A memory crossbar has a resistive cell at every crossing of $N$ word lines and $N$ bit lines. To read one cell, 0.2 V is put across its two lines and the current leaving its bit line is measured; unselected lines float or are held at 0 V. The model assumes perfectly conducting lines, 100 kΩ (low) and 10 MΩ (high) cells, and the worst background, with all unselected cells low. A read succeeds if low and high give measured currents in a ratio of at least 1.1.

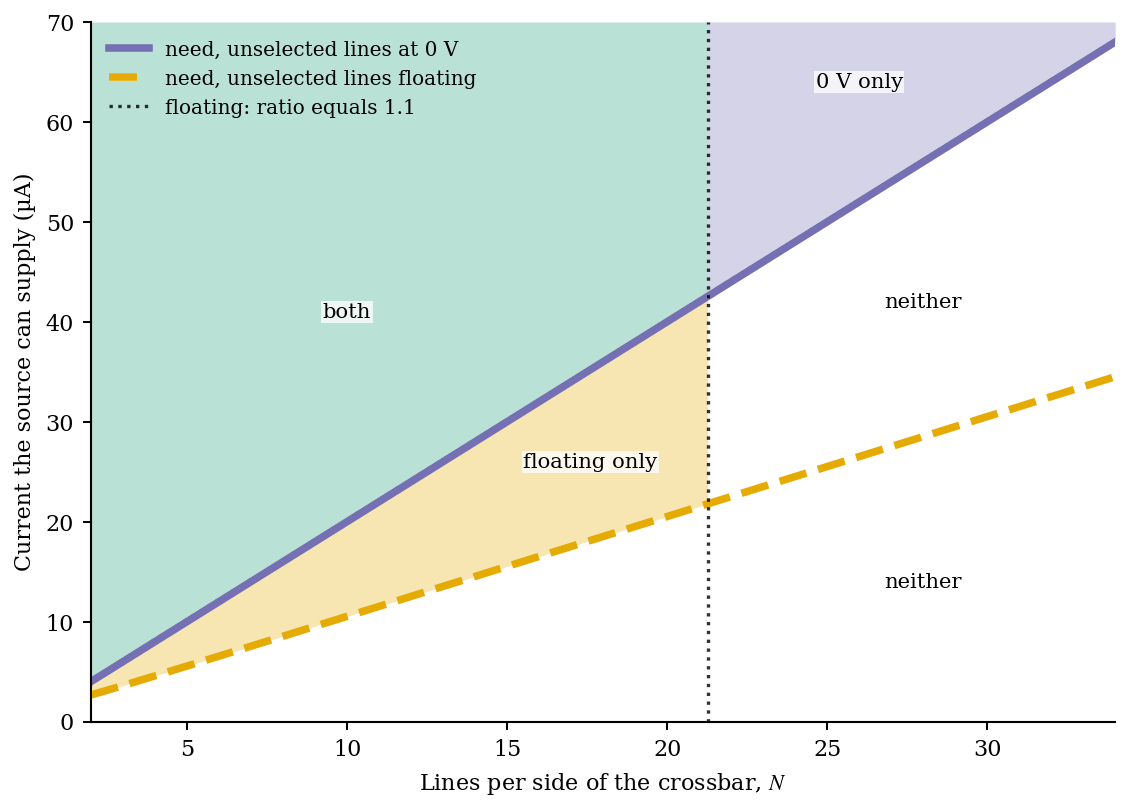

Array size runs rightwards, available source current upwards. Two lines rise from near the lower left: solid violet for 0 V, climbing 2 µA per added line, and dashed yellow for floating, climbing about half as steeply. A dotted vertical stands just past $N=21$. To its left, teal above the solid line means both schemes work; the yellow wedge below it, floating only. To its right, pale violet above the solid line means 0 V only. White means neither.

Floating saves current, but stray paths through other cells blur the reading, and beyond the dotted line extra current can't help. Grounding removes the blur at any size. With 30 µA, grounding reaches $N=15$, floating 21. With 50 µA, grounding wins with 25. The preference flips at the height where solid and dotted lines cross.